# Stiffener curvature that cancels the centre-to-edge bow of a package

## Problem

A strip is cut through the centre of a thin-core network processor package. The die covers the strip to a distance $L$ on each side of the centre. A nickel-plated copper frame covers the remaining overhang of length $s$ on each side. The die region has curvature $k$ and the overhang has curvature $k_s$.

(a) Find the height of the package end relative to the centre.
(b) Find the $k_s$ that brings the end back to the centre height.
(c) Find the height variation that remains.
(d) Express $k_s$ through the layers of the overhang.
(e) Evaluate the results for the package specified below, and find a copper thickness that supplies the required curvature.

## Premises and conventions

1. The coordinate $x$ runs from the centre to the right-hand end at $x=L+s$. The height of the substrate's lower face is $w(x)$, positive upwards, with $w(0)=0$.
2. Slopes are small, so the curvature is $w''$. Positive curvature means that an end curves upwards.
3. The curvature is uniform within each region: $w''=k$ for $0<x<L$ and $w''=k_s$ for $L<x<L+s$.
4. The strip is symmetric about its centre, so $w'(0)=0$.
5. The substrate runs through $x=L$ without a break or a kink, so $w$ and $w'$ are continuous there.
6. The strip is free of external loads, and its weight is left out of the model.

The bow is $B=w(L+s)-w(0)=w(L+s)$. The symbol $k_s$ denotes the full curvature of the overhang, including its substrate.

## Solution (a): height of the end

In the die region, integrating $w''=k$ from the centre with $w'(0)=0$ and $w(0)=0$ gives

$$w'(x)=kx,\qquad w(x)=\frac{kx^2}{2}.$$

At the die edge this becomes

$$w'(L)=kL,\qquad w(L)=\frac{kL^2}{2}.$$

Let $\xi=x-L$ be the distance into the overhang. Continuity of the slope fixes the first integration constant, and continuity of the height fixes the second:

$$w'=kL+k_s\xi,\qquad w=\frac{kL^2}{2}+kL\,\xi+\frac{k_s\xi^2}{2}.$$

Setting $\xi=s$ gives the bow:

$$\boxed{B=\frac{kL^2}{2}+kLs+\frac{k_s s^2}{2}}$$

The first term is the rise across the die region. The second is the die-edge slope carried along the overhang. The third comes from the overhang's own curvature.

**Independent check.** Integration by parts, with $w(0)=w'(0)=0$, gives

$$w(L+s)=\int_0^{L+s}(L+s-x)\,w''(x)\,dx .$$

Each element of curvature thus acts with a lever arm equal to its distance from the end. The die region contributes $kL(s+L/2)$ and the overhang contributes $k_s s^2/2$. Their sum is the boxed bow.

## Solution (b): the cancelling curvature

Set $B=0$ and multiply by 2:

$$kL^2+2kLs+k_s s^2=0 .$$

Since $s>0$, division by $s^2$ is allowed and gives a single solution:

$$\boxed{k_s=-\,\frac{kL(L+2s)}{s^2}}$$

Both lengths are positive, so $k_s$ has the opposite sign to $k$. Its magnitude exceeds $|k|$ when $L(L+2s)>s^2$. The positive root of $s^2-2Ls-L^2=0$ is $s=(1+\sqrt2)L$, so the condition reads

$$|k_s|>|k|\quad\text{for}\quad s<(1+\sqrt2)\,L .$$

## Solution (c): the height variation that remains

Take $k\neq0$. With the cancelling curvature, the slope at the end is

$$w'(L+s)=kL-\frac{kL(L+2s)}{s}=-\frac{kL(L+s)}{s}.$$

This has the opposite sign to the die-edge slope $kL$. The slope is linear in $\xi$, so it vanishes once in the overhang, at

$$\xi_*=-\frac{kL}{k_s}=\frac{s^2}{L+2s}.$$

The height there follows from $k_s\xi_*=-kL$:

$$w_*=\frac{kL^2}{2}+kL\xi_*-\frac{kL\xi_*}{2}
=\frac{kL}{2}\left(L+\frac{s^2}{L+2s}\right).$$

Bringing the bracket to a common denominator gives

$$\boxed{w_*=\frac{kL(L+s)^2}{2(L+2s)}}$$

From the centre to $\xi_*$ the slope keeps the sign of $k$. Beyond $\xi_*$ it has the other sign, and the height returns to zero at the end. The difference between the highest and lowest points is therefore $|w_*|$.

For comparison, a straight overhang has $k_s=0$ and the bow

$$B_0=\frac{kL(L+2s)}{2}.$$

Its slope keeps one sign, so its height variation is $|B_0|$. The ratio of the two variations is

$$\frac{|w_*|}{|B_0|}=\left(\frac{L+s}{L+2s}\right)^2 .$$

The fraction in the bracket lies between $1/2$ and 1. Cancelling the bow thus reduces the height variation, but by a factor smaller than 4.

## Solution (d): curvature supplied by the plated frame

**Further premises.** The overhang consists of four perfectly bonded layers. From bottom to top they are the substrate, nickel, copper and nickel. The two nickel layers have equal thickness $p$, the copper has thickness $t$, and the substrate has thickness $h_s$. The layers are linearly elastic, carry stress along the strip alone, and are free of stress at a temperature $T_0$. Their moduli and expansion coefficients are constant between $T_0$ and the final temperature $T$. Plane cross-sections remain plane.

Let $z$ be the height above the substrate's lower face, and let $\Delta T=T-T_0$. Positive curvature shortens the upper fibres, so the strain and stress are

$$\varepsilon=e_0-zk_s,\qquad \sigma=E(\varepsilon-\alpha\Delta T).$$

A cut through the unloaded overhang carries no net force and no net moment:

$$\int\sigma\,dz=0,\qquad \int\sigma z\,dz=0 .$$

For layer $i$, let $h_i$ be the thickness, $c_i$ the height of the mid-plane, and $A_i=E_ih_i$. Define

$$S_0=\sum A_i,\quad S_1=\sum A_ic_i,\quad S_2=\sum A_i\left(c_i^2+\frac{h_i^2}{12}\right),$$

$$N=\Delta T\sum A_i\alpha_i,\qquad M=\Delta T\sum A_i\alpha_ic_i .$$

The two balances become

$$S_0e_0-S_1k_s=N,\qquad S_1e_0-S_2k_s=M .$$

Multiply the first by $S_1$ and the second by $S_0$, then subtract:

$$k_s=\frac{S_1N-S_0M}{S_0S_2-S_1^2}.$$

The denominator is positive by the Cauchy–Schwarz inequality, because $E>0$ and $z$ varies through the thickness. The numerator can be written as a sum over pairs of layers:

$$S_1N-S_0M=-\Delta T\sum_{i<j}A_iA_j(\alpha_j-\alpha_i)(c_j-c_i).$$

The two nickel–copper pairs cancel, because the nickel layers lie symmetrically about the copper. The nickel–nickel pair vanishes, because both expansion coefficients are equal. The pairs containing the substrate remain. The mean height of the two nickel layers is the copper mid-plane height, so

$$\boxed{k_s=-\Delta T\,\frac{A_s(c_C-c_s)\left[2A_N(\alpha_N-\alpha_s)+A_C(\alpha_C-\alpha_s)\right]}{S_0S_2-S_1^2}}$$

Here $s$, $N$ and $C$ as layer indexes denote the substrate, one nickel layer and the copper. The mid-plane distance is $c_C-c_s=(h_s+t)/2+p$. On cooling, $\Delta T<0$. If both metals expand more than the substrate, then $k_s>0$, which is the sign needed when $k<0$.

**Metal moduli.** The grains are taken as randomly oriented and equally strained, which is the Voigt average. Averaging over orientations preserves the stiffness invariants $C_{iijj}$ and $C_{ijij}$, with repeated indexes summed. Equating their cubic and isotropic forms gives

$$K=\frac{3C_{11}+6C_{12}}{9},\qquad G=\frac{3C_{11}+6C_{44}-3K}{10}.$$

Hence

$$K=\frac{C_{11}+2C_{12}}{3},\qquad G=\frac{C_{11}-C_{12}+3C_{44}}{5}.$$

A stress $\sigma$ along one axis produces the axial strain

$$\frac{\sigma}{E}=\frac{\sigma}{9K}+\frac{\sigma}{3G},$$

so

$$E=\frac{9KG}{3K+G}.$$

## Solution (e): numerical illustration

**Bow data.** The exercise specifies $L$ = 10 mm, $s$ = 15 mm and $k$ = −0.3 m⁻¹ at 298 K. The negative sign means that the die region curves downwards towards its edges.

**Required curvature.** The result of part (b) gives

$k_s$ = **0.533 m⁻¹**.

This is larger in magnitude than $k$, in agreement with $s<(1+\sqrt2)L$. The three contributions to the end height are:

| Contribution | Height in µm |
|---|---:|
| Die region, $kL^2/2$ | −15 |
| Die-edge slope, $kLs$ | −45 |
| Overhang curvature, $k_ss^2/2$ | 60 |

The last contribution balances the first two. With a straight overhang, the end would stand at −60 µm relative to the centre. With the cancelling curvature, the lowest point lies at $x$ = 15.6 mm and has the height −23.4 µm.

**Layer data.** The model substrate has an assumed modulus of 25 GPa, an assumed thickness of 0.8 mm and an assumed expansion coefficient of 11 ppm/K. The assumed nickel thickness is 5 µm on each face, and the assumed stress-free temperature is 423 K.

The metal values below are compiled values: the room-temperature elastic constants are from D. N. Blaschke, and the expansion coefficients at 293 K are from Kaye and Laby Online (NPL). The last row follows from the Voigt average.

| Quantity | Copper | Nickel |
|---|---:|---:|
| $C_{11}$ in GPa | 168.3 | 248.1 |
| $C_{12}$ in GPa | 121.2 | 154.9 |
| $C_{44}$ in GPa | 75.7 | 124.2 |
| $\alpha$ in ppm/K | 16.5 | 13.4 |
| $E$ in GPa | 145 | 239 |

**Copper thickness.** The temperature change is $\Delta T$ = −125 K. Let the copper thickness be sought between 0.4 mm and 1.5 mm. The formula of part (d) gives 0.821 m⁻¹ at the lower limit and 0.214 m⁻¹ at the upper limit. The required curvature lies between these values. Since the formula is continuous in $t$, a solution exists in this interval. Solving for it numerically gives

$t$ = **0.751 mm**.

Including both nickel layers, the frame is 0.761 mm thick. In this model, it supplies the curvature that brings the package end back to the centre height at 298 K.

Copper thickness $t$ is varied in the plot of the overhang curvature $k_s$, with the substrate held at 0.8 mm, each nickel layer at 5 µm, the temperature change at −125 K and the material data as above. The supplied curvature falls as the copper gets thicker over the range shown, and it meets the required 0.533 m⁻¹ at $t$ = 0.751 mm. Thinner copper in this range gives too much upward curvature, and thicker copper gives too little.

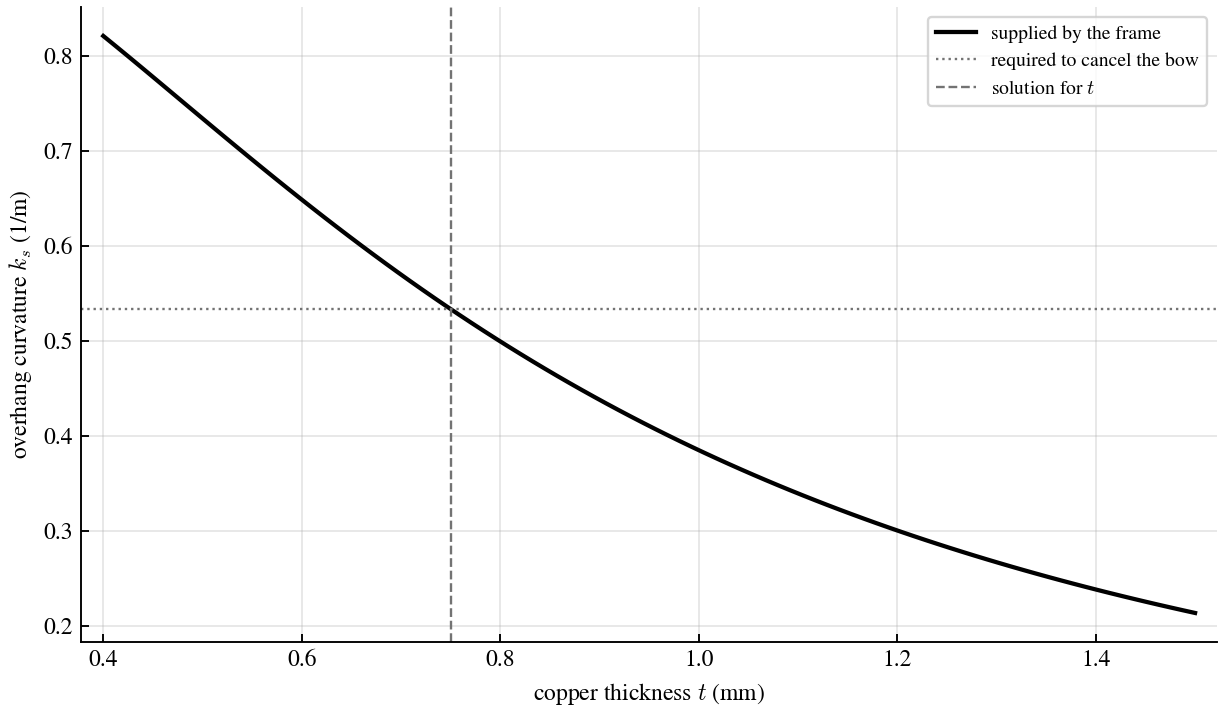

